# Piola transformation and the referential balance laws

## Conventions

- A motion $x=\chi(X,t)$ carries the reference point $X$ to $x$. $F_{iA}=\partial x_i/\partial X_A$, $J=\det F>0$. At each time $\chi$ is invertible and twice continuously differentiable, as is its inverse.
- Cartesian components; repeated indices are summed. $A:B=A_{ij}B_{ij}$, $(a\otimes b)_{ij}=a_ib_j$.
- $\Omega_0$ is any part of the reference body with piecewise smooth boundary, and $\Omega=\chi(\Omega_0,t)$ is its image. Outward unit normals are $N$ and $n$, area elements $dA$ and $da$, volume elements $dV$ and $dv=J\,dV$.
- Cauchy stress $\sigma$: the force exerted on $\Omega$ through $da$ is $\sigma n\,da$. Tension is positive.
- $(\mathrm{div}\,\sigma)_i=\partial\sigma_{ij}/\partial x_j$ and $(\mathrm{Div}\,P)_i=\partial P_{iA}/\partial X_A$.
- $b$ is the body force per unit mass. A dot is the time derivative at fixed $X$.
- Mass is conserved: $\rho J=\rho_0(X)$, so $\rho\,dv=\rho_0\,dV$.
- $\sigma$ is continuously differentiable; $\rho_0$, $b$ and $\ddot x$ are continuous.

## Result

Nanson's formula:

$$n\,da=JF^{-T}N\,dA. \tag{1}$$

First Piola–Kirchhoff stress $P$, second Piola–Kirchhoff stress $S$, Kirchhoff stress $\tau$:

$$P=J\sigma F^{-T},\qquad S=F^{-1}P=JF^{-1}\sigma F^{-T},\qquad \tau=J\sigma=PF^T. \tag{2}$$

Linear and angular momentum:

$$\mathrm{Div}\,P+\rho_0 b=\rho_0\ddot x, \tag{3}$$

$$PF^T=FP^T\quad\Longleftrightarrow\quad S=S^T. \tag{4}$$

$P$ itself need not be symmetric; the copper example below proves this.

The equivalence in (4) is algebra. Multiply $PF^T=FP^T$ by $F^{-1}$ on the left and $F^{-T}$ on the right: $F^{-1}P=P^TF^{-T}$, which is $S=S^T$. The steps reverse. Since $PF^T=J\sigma$, both statements are also equivalent to $\sigma=\sigma^T$.

## Derivation I: area elements and integral balances

**Step 1. Nanson.** Let $N\,dA=dX\times dY$. The motion maps the edges to $F\,dX$ and $F\,dY$, so $n\,da=F\,dX\times F\,dY$. For any vector $v$, the determinant of a product gives

$$Fv\cdot(F\,dX\times F\,dY)=J\,v\cdot(dX\times dY).$$

Hence $v\cdot F^Tn\,da=v\cdot JN\,dA$ for every $v$, so $F^Tn\,da=JN\,dA$. This is (1). If $v\cdot N>0$, then $Fv\cdot n>0$ because $J>0$: outward stays outward.

**Step 2. Transfer of the force.** By (1),

$$\sigma n\,da=J\sigma F^{-T}N\,dA=PN\,dA.$$

So $PN$ is the current force per unit reference area. Since $N$ is arbitrary, this property fixes $P$ uniquely.

**Step 3. Linear momentum.** For every part,

$$\int_{\partial\Omega}\sigma n\,da+\int_\Omega\rho b\,dv=\frac{d}{dt}\int_\Omega\rho\dot x\,dv.$$

Move each integral to $\Omega_0$. This region is fixed and $\rho_0$ does not depend on time, so the derivative passes inside:

$$\int_{\partial\Omega_0}PN\,dA+\int_{\Omega_0}\rho_0b\,dV=\int_{\Omega_0}\rho_0\ddot x\,dV.$$

The divergence theorem turns the surface term into $\int_{\Omega_0}\mathrm{Div}\,P\,dV$. Thus $\mathrm{Div}\,P+\rho_0b-\rho_0\ddot x$ has zero integral over every part. Being continuous, it vanishes pointwise. This is (3).

**Step 4. Angular momentum.** Take moments about the fixed origin. As $\dot x\times\dot x=0$,

$$\int_{\partial\Omega_0}x\times PN\,dA+\int_{\Omega_0}x\times\rho_0b\,dV=\int_{\Omega_0}x\times\rho_0\ddot x\,dV.$$

The surface term has the volume density

$$\frac{\partial}{\partial X_A}\left(\varepsilon_{ijk}x_jP_{kA}\right)=\varepsilon_{ijk}F_{jA}P_{kA}+\varepsilon_{ijk}x_j(\mathrm{Div}\,P)_k.$$

By (3), the last term cancels the body-force and inertia terms. Localisation leaves $\varepsilon_{ijk}(FP^T)_{jk}=0$. The skew part of $FP^T$ is zero, which is (4).

## Derivation II: virtual power

This route presupposes neither Nanson's formula nor the force and moment balances. Freeze the time. Let $w(x)$ be any continuously differentiable virtual velocity, and let $t\,da$ be the force through a boundary element.

**Premise A.** For every part and every $w$,

$$\int_\Omega\sigma:\mathrm{grad}\,w\,dv=\int_{\partial\Omega}t\cdot w\,da+\int_\Omega\rho(b-\ddot x)\cdot w\,dv.$$

**Premise B.** The left side, the internal power, is zero for every rigid virtual velocity.

Here $\sigma$ enters as the coefficient of $\mathrm{grad}\,w$. Integrating by parts in $\Omega$ and varying $w$, first inside and then on the boundary, gives $t=\sigma n$. It is therefore the Cauchy stress of the conventions.

**Step 1. Transfer of the power.** Put $w_0(X)=w(\chi(X))$. The chain rule gives $\mathrm{Grad}\,w_0=(\mathrm{grad}\,w)F$. With $A:(BC)=(AC^T):B$,

$$J\sigma:\mathrm{grad}\,w=J\sigma:(\mathrm{Grad}\,w_0\,F^{-1})=(J\sigma F^{-T}):\mathrm{Grad}\,w_0=P:\mathrm{Grad}\,w_0.$$

So $P$ in (2) is the stress conjugate to the referential gradient.

**Step 2. Linear momentum.** Let $t_0$ be the same force per reference area: $t_0\,dA=t\,da$. Premise A becomes

$$\int_{\Omega_0}P:\mathrm{Grad}\,w_0\,dV=\int_{\partial\Omega_0}t_0\cdot w_0\,dA+\int_{\Omega_0}\rho_0(b-\ddot x)\cdot w_0\,dV.$$

Integrate the left side by parts and collect:

$$\int_{\partial\Omega_0}(PN-t_0)\cdot w_0\,dA=\int_{\Omega_0}(\mathrm{Div}\,P+\rho_0b-\rho_0\ddot x)\cdot w_0\,dV.$$

Since $\chi$ is invertible, $w_0$ is as free as $w$. Fields that vanish near the boundary give (3). The right side is then zero for all $w_0$, and fields that are free on the boundary give $t_0=PN$.

**Step 3. Nanson as a corollary.** Take $\sigma=pI$ with constant $p\neq0$, $b=\ddot x$ and $t=pn$. Premise A then reads $\int_\Omega p\,\mathrm{div}\,w\,dv=\int_{\partial\Omega}p\,n\cdot w\,da$, which is the divergence theorem. Step 2 applies with $P=pJF^{-T}$, and $t\,da=t_0\,dA$ becomes

$$p\,n\,da=pJF^{-T}N\,dA.$$

Dividing by $p$ gives (1). Equation (3) for this choice gives the Piola identity $\mathrm{Div}(JF^{-T})=0$.

**Step 4. Angular momentum.** Let $w=Wx$ with $W$ constant and skew. Then $\mathrm{Grad}\,w_0=WF$, and Premise B requires

$$0=\int_{\Omega_0}P:(WF)\,dV=\int_{\Omega_0}(PF^T):W\,dV$$

for every part and every skew $W$. Localisation makes $PF^T$ orthogonal to all skew tensors, hence symmetric. This is (4).

## What each route assumes

Both routes use the smoothness, invertibility and mass conservation stated at the start. Neither uses an elastic law.

| | Derivation I | Derivation II |
|---|---|---|
| Primitive statement | balance of force and moment for every part | balance of virtual power for every part and every $w$ |
| Traction | $t=\sigma n$ is a premise | $t=\sigma n$ is derived |
| Nanson's formula | derived first, from edge vectors | derived after (3), from a uniform stress |
| Source of (4) | no body couples and no surface couples | no internal power in rigid motion |
| Form of internal action | forces through surfaces | power linear in $\mathrm{grad}\,w$, without higher gradients |

The premises of II imply those of I. A constant $w$ in Premise A gives the force balance, and $w=Wx$ with Premise B gives the moment balance.

Conversely, I implies II. Multiply (3) by $w_0$, integrate by parts and use $PN\,dA=\sigma n\,da$: Premise A follows. Symmetry of $PF^T$ gives Premise B.

## Example: copper sheared on (111) along $[11\bar2]$

**Kinematics.** Use the orthonormal frame, written in cube axes,

$$e_1=\frac{(1,1,-2)}{\sqrt6},\qquad e_2=\frac{(1,1,1)}{\sqrt3},\qquad e_3=\frac{(1,-1,0)}{\sqrt2}.$$

The motion is $F=I+\gamma\,e_1\otimes e_2$ with $\gamma=$ 0.2. Then $J=1$, so $\tau=\sigma$, and $F^{-T}=I-\gamma\,e_2\otimes e_1$.

**Areas.** For $N=e_2$, (1) gives $n\,da=e_2\,dA$: the shear plane keeps its area and normal, so $Pe_2=\sigma e_2$. For $N=e_1$, it gives $n\,da=(e_1-\gamma e_2)\,dA$. That face grows by the factor $\sqrt{1+\gamma^2}=$ 1.0198.

**Angular momentum without an elastic law.** The 12 component of (4) is

$$P_{12}=P_{21}+\gamma P_{22}. \tag{5}$$

For a unit reference cube under uniform $P$, the surface forces have the moment $P_{21}+\gamma P_{22}-P_{12}$ about $e_3$ when $P_{13}=P_{23}=0$. Equation (5) makes it zero. Requiring $P_{12}=P_{21}$ instead would leave the moment $\gamma P_{22}$.

**Elastic law.** The model assumes a stored energy per reference volume that is quadratic in $E=\frac12(F^TF-I)$. In cube axes,

$$S_{aa}=C_{11}E_{aa}+C_{12}(E_{bb}+E_{cc}),\qquad S_{ab}=2C_{44}E_{ab},$$

with $a,b,c$ distinct and no sum. The coefficients are compiled room-temperature values for copper listed by D. N. Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa, $C_{44}=$ 75.7 GPa. The stresses below are those of this model.

In the shear frame the nonzero strains are $E_{12}=E_{21}=\gamma/2$ and $E_{22}=\gamma^2/2$. The diagonal strains along the cube axes are

$$\frac{\gamma^2}{6}(1,1,1)+\frac{\gamma}{3\sqrt2}(1,1,-2).$$

Set $A=C_{11}-C_{12}-2C_{44}$ and let $c_a$ be the cube axes. The law reads

$$S=C_{12}(\mathrm{tr}\,E)I+2C_{44}E+A\sum_aE_{aa}\,c_a\otimes c_a.$$

Projection on $e_1,e_2,e_3$ gives

$$S_{12}=\frac{C_{11}-C_{12}+C_{44}}{3}\gamma,\qquad S_{22}=\frac{C_{11}+2C_{12}+4C_{44}}{6}\gamma^2,$$

$$S_{11}=\frac{C_{12}\gamma^2}{2}+A\left(\frac{\gamma^2}{6}-\frac{\gamma}{3\sqrt2}\right),\qquad S_{33}=\frac{C_{12}\gamma^2}{2}+A\left(\frac{\gamma^2}{6}+\frac{\gamma}{3\sqrt2}\right),$$

and $S_{13}=S_{23}=0$.

**The three stresses.** $P=FS$ changes the first row only: $P_{11}=S_{11}+\gamma S_{12}$ and $P_{12}=S_{12}+\gamma S_{22}$. Then $\sigma=PF^T$ has $\sigma_{11}=P_{11}+\gamma P_{12}$ and $\sigma_{12}=\sigma_{21}=P_{12}$.

| Component | $S$ (GPa) | $P$ (GPa) | $\sigma=\tau$ (GPa) |
|---|---|---|---|
| 11 | 6.65 | 8.28 | 10.1 |
| 12 | 8.19 | 9.14 | 9.14 |
| 21 | 8.19 | 8.19 | 9.14 |
| 22 | 4.76 | 4.76 | 4.76 |
| 33 | −3.19 | −3.19 | −3.19 |

$S$ and $\sigma$ are symmetric; $P$ is not. The difference $P_{12}-P_{21}=\gamma S_{22}$ is 0.951 GPa, or 11.6 % of $P_{21}$. It is of third order in $\gamma$, whereas $P_{21}$ is of first order.

$P_{12}$ is compared with $P_{21}$ in the figure as the shear $\gamma$ varies, with $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa held fixed. The two nearly coincide at small shear; then $P_{12}$ bends upward away from the straight line of $P_{21}$, and the gap between them is $\gamma S_{22}$.

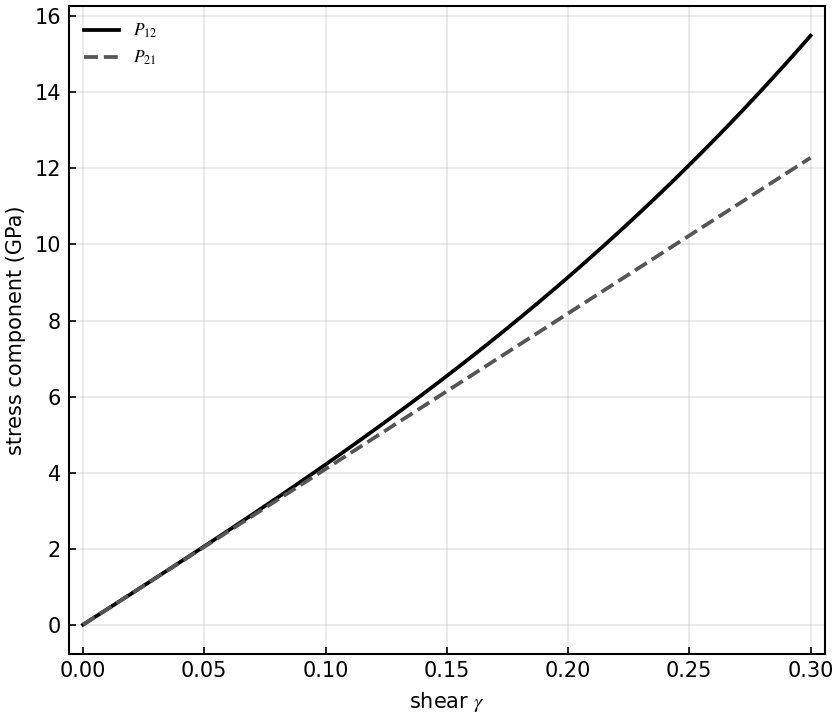

**Force on the face $N=e_1$.** Its magnitude is $\sqrt{P_{11}^2+P_{21}^2}=$ 11.6 GPa per reference area. Division by the area factor gives 11.4 GPa per current area.

**Power check.** Only $F_{12}$ varies, so $P:\dot F=P_{12}\dot\gamma$. Since $P:\dot F=(FS):\dot F=S:\dot E$, this is the rate of stored energy $U$. Hence $P_{12}=dU/d\gamma$ with

$$U=\frac{C_{11}-C_{12}+C_{44}}{6}\gamma^2+\frac{C_{11}+2C_{12}+4C_{44}}{24}\gamma^4.$$

At the stated shear, $U=$ 0.866 GPa, that is, GJ per cubic metre of reference volume.

**Linear momentum.** $P$ is uniform, so $\mathrm{Div}\,P=0$. By (3), the sheared crystal can stay at rest without body force, provided its surface carries the forces $PN\,dA$.